Claim. Two electrons are bound to a fixed nucleus of charge Z. In hartree atomic units the trial function

ψ = exp(−a r₁ − b r₂) + exp(−b r₁ − a r₂), with a, b > 0,

has the energy

E(a,b) = [(a² + b²)/2 − Z(a + b) + J + S²(ab − Z(a + b) + 5(a + b)/16)] / (1 + S²),

S = 8(ab)^(3/2)/(a + b)³,  J = ab(a² + 3ab + b²)/(a + b)³.

For Z = 1 a suitable pair a ≠ b gives E < −1/2, so H⁻ has a bound state. Equal exponents give at best −(11/16)², which lies above −1/2.

The comments below take up the claim phrase by phrase.

1. On "hartree atomic units"

Lengths are in bohr and energies in hartree. The nucleus is at rest at the origin, and the Hamiltonian is nonrelativistic and free of spin:

H = h(1) + h(2) + 1/r₁₂,  h = −½∇² − Z/r.

Everything that follows concerns this H.

2. On the plus sign in ψ

Electrons need a total state that changes sign when both position and spin labels are exchanged. The function ψ is unchanged by r₁ ↔ r₂, so its spin factor must be odd. For two spins one half, the odd factor is the singlet (↑↓ − ↓↑)/√2. Since H does not act on spin, this factor contributes 1 to every matrix element, and the energy follows from ψ alone.

3. On the missing normalisation

Use the normalised orbitals

u_a(r) = (a³/π)^(1/2) exp(−ar),  u_b(r) = (b³/π)^(1/2) exp(−br).

Each of the two products u_a(1)u_b(2) and u_b(1)u_a(2) carries the same prefactor (ab)^(3/2)/π. Their sum is therefore ψ times a constant, and the constant cancels in the energy quotient. From here on ψ denotes this sum.

The orbitals are not orthogonal:

S = ⟨u_a|u_b⟩ = 4(ab)^(3/2) ∫₀^∞ r² exp(−(a + b)r) dr = 8(ab)^(3/2)/(a + b)³,

because ∫₀^∞ rⁿ exp(−pr) dr = n!/pⁿ⁺¹.

4. On the denominator 1 + S²

Let A†σ and B†σ create an electron of spin σ in u_a and u_b. For nonorthogonal orbitals the anticommutator is {Aσ, B†τ} = S δ_στ, while {Aσ, A†τ} = {Bσ, B†τ} = δ_στ. The singlet is, up to a factor,

|s⟩ = (A†↑B†↓ + B†↑A†↓)|0⟩.

Each term has norm 1. For the cross term, move the annihilators to the right:

⟨0|B↓A↑ B†↑A†↓|0⟩ = S ⟨0|B↓A†↓|0⟩ = S².

There are two cross terms, so ⟨s|s⟩ = 2(1 + S²). The integral of ψ² gives the same value: two direct terms equal to 1 and two crossed terms equal to S·S.

5. On the one-electron terms

For a function of r alone, ∇²f = (1/r) d²(rf)/dr². Applied to u_b this gives

−½∇²u_b = (−b²/2 + b/r) u_b.

The piece b/r must be kept, since it combines with the nuclear attraction:

h u_b = [−b²/2 + (b − Z)/r] u_b.

The mean inverse radius is ⟨u_b|1/r|u_b⟩ = 4b³/(2b)² = b. Hence

h_bb = −b²/2 + (b − Z)b = b²/2 − Zb,

and likewise h_aa = a²/2 − Za. For the off-diagonal element,

⟨u_a|1/r|u_b⟩ = 4(ab)^(3/2)/(a + b)² = S(a + b)/2,

so that

h_ab = S[−b²/2 + (b − Z)(a + b)/2] = (S/2)[ab − Z(a + b)].

The terms in b² have cancelled, and the result is symmetric in a and b, as it must be for a Hermitian h and real orbitals.

6. On J, first half: the potential of one cloud

The density u_b² is spherical. By the shell theorem, charge inside radius r acts as if at the centre, and a shell of radius s > r contributes its charge divided by s. The potential at r is

V_b(r) = (1/r) ∫₀^r 4b³s² exp(−2bs) ds + ∫_r^∞ 4b³s exp(−2bs) ds.

The two integrals are

first: 1 − exp(−2br)(1 + 2br + 2b²r²),
second: exp(−2br)(2b²r + b).

After division of the first by r, the terms in b²r cancel, and

V_b(r) = 1/r − exp(−2br)(b + 1/r).

7. On J, second half: the other cloud in that potential

J = ∫₀^∞ 4a³r² exp(−2ar) V_b(r) dr
 = 4a³[1/(4a²) − 1/(4(a + b)²) − b/(4(a + b)³)]
 = a − a³(a + 2b)/(a + b)³.

Over the common denominator the numerator is a[(a + b)³ − a³ − 2a²b] = a[a²b + 3ab² + b³]. This gives

J = ab(a² + 3ab + b²)/(a + b)³.

For a = b it reduces to 5a/8.

8. On the term 5(a + b)/16

The exchange integral K is the electrostatic self-interaction of the overlap density u_a u_b, taken between electrons 1 and 2. No new integral is needed. Put c = (a + b)/2. Then

u_a u_b = ((ab)^(3/2)/π) exp(−2cr) = S · (c³/π) exp(−2cr) = S u_c².

The overlap density is S times a normalised cloud of exponent c. Therefore K = S² · 5c/8 = 5S²(a + b)/16.

9. On assembling E

The two direct terms of ⟨ψ|H|ψ⟩ each give h_aa + h_bb + J. In a crossed term one electron supplies h_ab and the other supplies the overlap S, so each crossed term gives 2S h_ab + K. Dividing by the norm,

E = [h_aa + h_bb + J + 2S h_ab + K]/(1 + S²).

Insertion of comments 5, 7 and 8 yields the formula of the claim.

10. On "equal exponents"

For a = b one has S = 1 and E = a² − 2Za + 5a/8 = a² − 2(Z − 5/16)a. The minimum is at a = Z − 5/16, with E = −(Z − 5/16)². For Z = 1 this is −(11/16)² = −0.4727.

11. On "−1/2" and "bound"

With b = Z, comment 5 gives h u_Z = −(Z²/2) u_Z. The eigenfunction has no node, so −Z²/2 is the ground-state energy of the one-electron system. A second electron at rest at infinity adds nothing. The Hunziker–van Winter–Zhislin theorem, applied to H on spatially symmetric functions, places the bottom of the essential spectrum at this same energy.

By the min–max principle, a trial energy below that bottom proves that a discrete eigenvalue E₀ ≤ E exists. For Z = 1 the condition is E < −1/2. A trial energy above −1/2 proves nothing in either direction, so the value in comment 10 does not show that H⁻ is unbound.

12. On what symmetrisation does

Collect the formula as a weighted mean:

E = (D + S²G)/(1 + S²),
D = (a² + b²)/2 − Z(a + b) + J,
G = ab − (Z − 5/16)(a + b).

D is the energy of the bare product u_a(1)u_b(2). If the spatial function is antisymmetrised instead (a ≠ b, spin triplet), the crossed terms change sign:

E₋ = (D − S²G)/(1 − S²).

Subtracting D in both cases,

E − D = S²(G − D)/(1 + S²),  E₋ − D = −S²(G − D)/(1 − S²).

When G < D, the singlet lies below the product and the triplet above it. The repulsive K raises G, but G also contains the one-electron cross term 2S h_ab/S² = ab − Z(a + b). The sign of the splitting is thus set by the whole of G − D and cannot be read from K.

13. On whether a ≠ b alone would suffice

It would not: for Z = 1 no bare product reaches −1/2. Since D is symmetric in a and b, take b = ta with 0 < t ≤ 1. Comment 7 gives

b − J = a g,  g = t³(2 + t)/(1 + t)³,

and so D = a²(1 + t²)/2 − a(1 + g). Its minimum over a is

D_min(t) = −(1 + g)²/[2(1 + t²)].

With y = 1 + t, the ratio g/t² = t(2 + t)/(1 + t)³ equals 1/y − 1/y³. Its derivative −1/y² + 3/y⁴ vanishes at y = √3, where the ratio has its largest value q = 2/(3√3). Because t⁴ ≤ t²,

(1 + g)² ≤ 1 + 2qt² + q²t⁴ ≤ 1 + (2q + q²)t².

Here 2q + q² = 0.918, which is less than 1. Hence (1 + g)² < 1 + t² and D_min > −1/2. Since E is a weighted mean of D and G, binding within this family requires G < −1/2: it comes from the crossed terms.

14. On finding the minimum

The two exponents need not be searched together. Put b = ta and Z = 1. Kinetic terms scale as a², potential terms as a:

E = a²P(t) − aW(t),  S² = 64t³/(1 + t)⁶,
P = [(1 + t²)/2 + S²t]/(1 + S²),
W = [(1 + t)(1 + S²) − t(1 + 3t + t²)/(1 + t)³ − 5S²(1 + t)/16]/(1 + S²).

W is positive: (1 + 3t + t²)/(1 + t)³ < 1 makes the second term smaller than 1 + t, and 5/16 < 1 makes the third smaller than S²(1 + t). Completing the square in a gives

a = W/(2P),  E(t) = −W²/(4P).

At this a the kinetic energy a²P equals −E, which is the virial theorem for the trial function. One variable, t, remains.

15. On a trap at small b

Set Z = 1 and a = 1. By comment 13, D = −1/2 + b²/2 − b³(2 + b)/(1 + b)³, while S² is of order b³. Thus

E(1,b) = −1/2 + b²/2 + O(b³).

As b leaves zero, the energy first rises above −1/2. A descent in b at a = 1 that starts close enough to zero runs back to b = 0, the detached electron, and misses the bound region.

16. On why Z = 1 is delicate

Since ψ depends on r₁ and r₂ but not on the angle between them, 1/r₁₂ may be replaced by its angular average 1/r_>, where r_> is the larger and r_< the smaller radius. For Z = 1,

−1/r₁ − 1/r₂ + 1/r_> = −1/r_<.

For each pair of radii, the angle-averaged repulsion cancels the attraction of the farther electron in full. The energy becomes ⟨T⟩ − ⟨1/r_<⟩, with T the kinetic energy of both electrons. This expression uses neither J nor K and provides a separate check of the formula.

17. Numerical illustration: H⁻

Take Z = 1 and minimise E(t) of comment 14 between t = 1/5 and t = 2/5. The stationary point is

t = 0.2725,  a = 1.039,  b = 0.283.

A scan over t = k/100 with k = 1, 2, …, 100 finds no lower value, and t > 1 repeats the same functions with a and b interchanged. At these exponents S = 0.552, and the energies in hartree are:

bare product, D: −0.4823
crossed part, G: −0.6149
symmetrised singlet, E: −0.5133
antisymmetrised triplet, E₋: −0.4241
best equal exponents: −0.4727

The singlet alone among the four trial states lies below −1/2; G is a component of E and not the energy of a state. Direct integration of ⟨T⟩ − ⟨1/r_<⟩ over both radii reproduces E.

The singlet energy dips below the threshold −1/2, with its minimum at t = 0.2725, whereas the bare product stays above the threshold for all 0 < t ≤ 1; the two curves meet at equal exponents. Plotted against t = b/a are E(t) and D_min(t) for Z = 1, each minimised over a separately at every t.

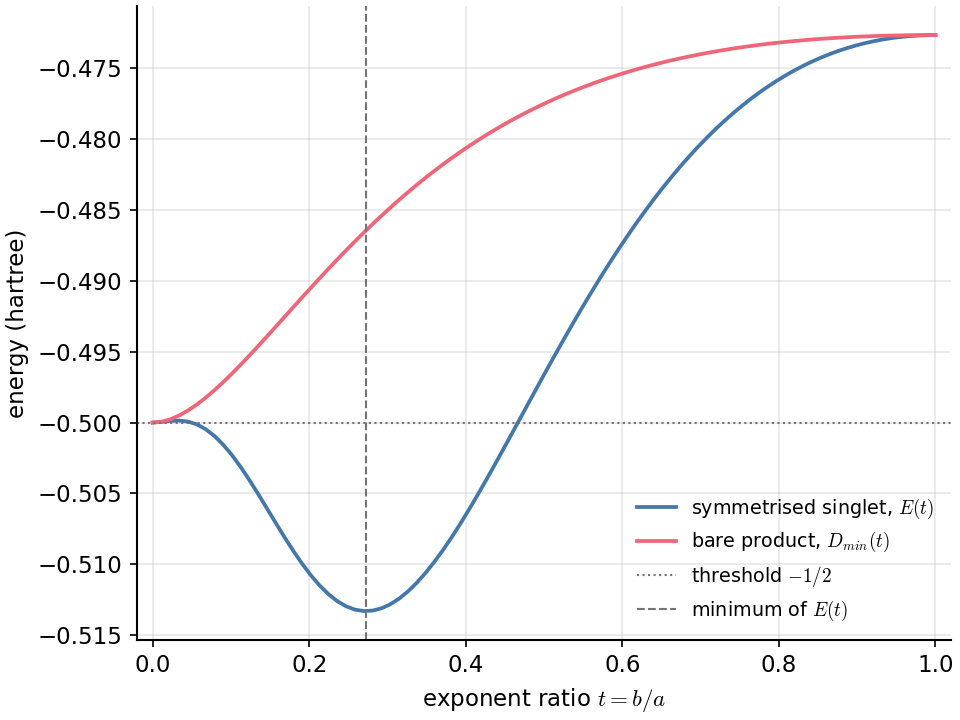

The decay lengths 1/a and 1/b are 0.0509 nm and 0.187 nm. The inner exponent exceeds Z = 1, so it cannot be read as a nuclear charge reduced by screening.

The margin below the threshold is −1/2 − E = 0.0133 hartree, or 0.362 eV. As E₀ ≤ E, this margin is a lower bound on the energy needed to detach an electron from H⁻ in the model of comment 1.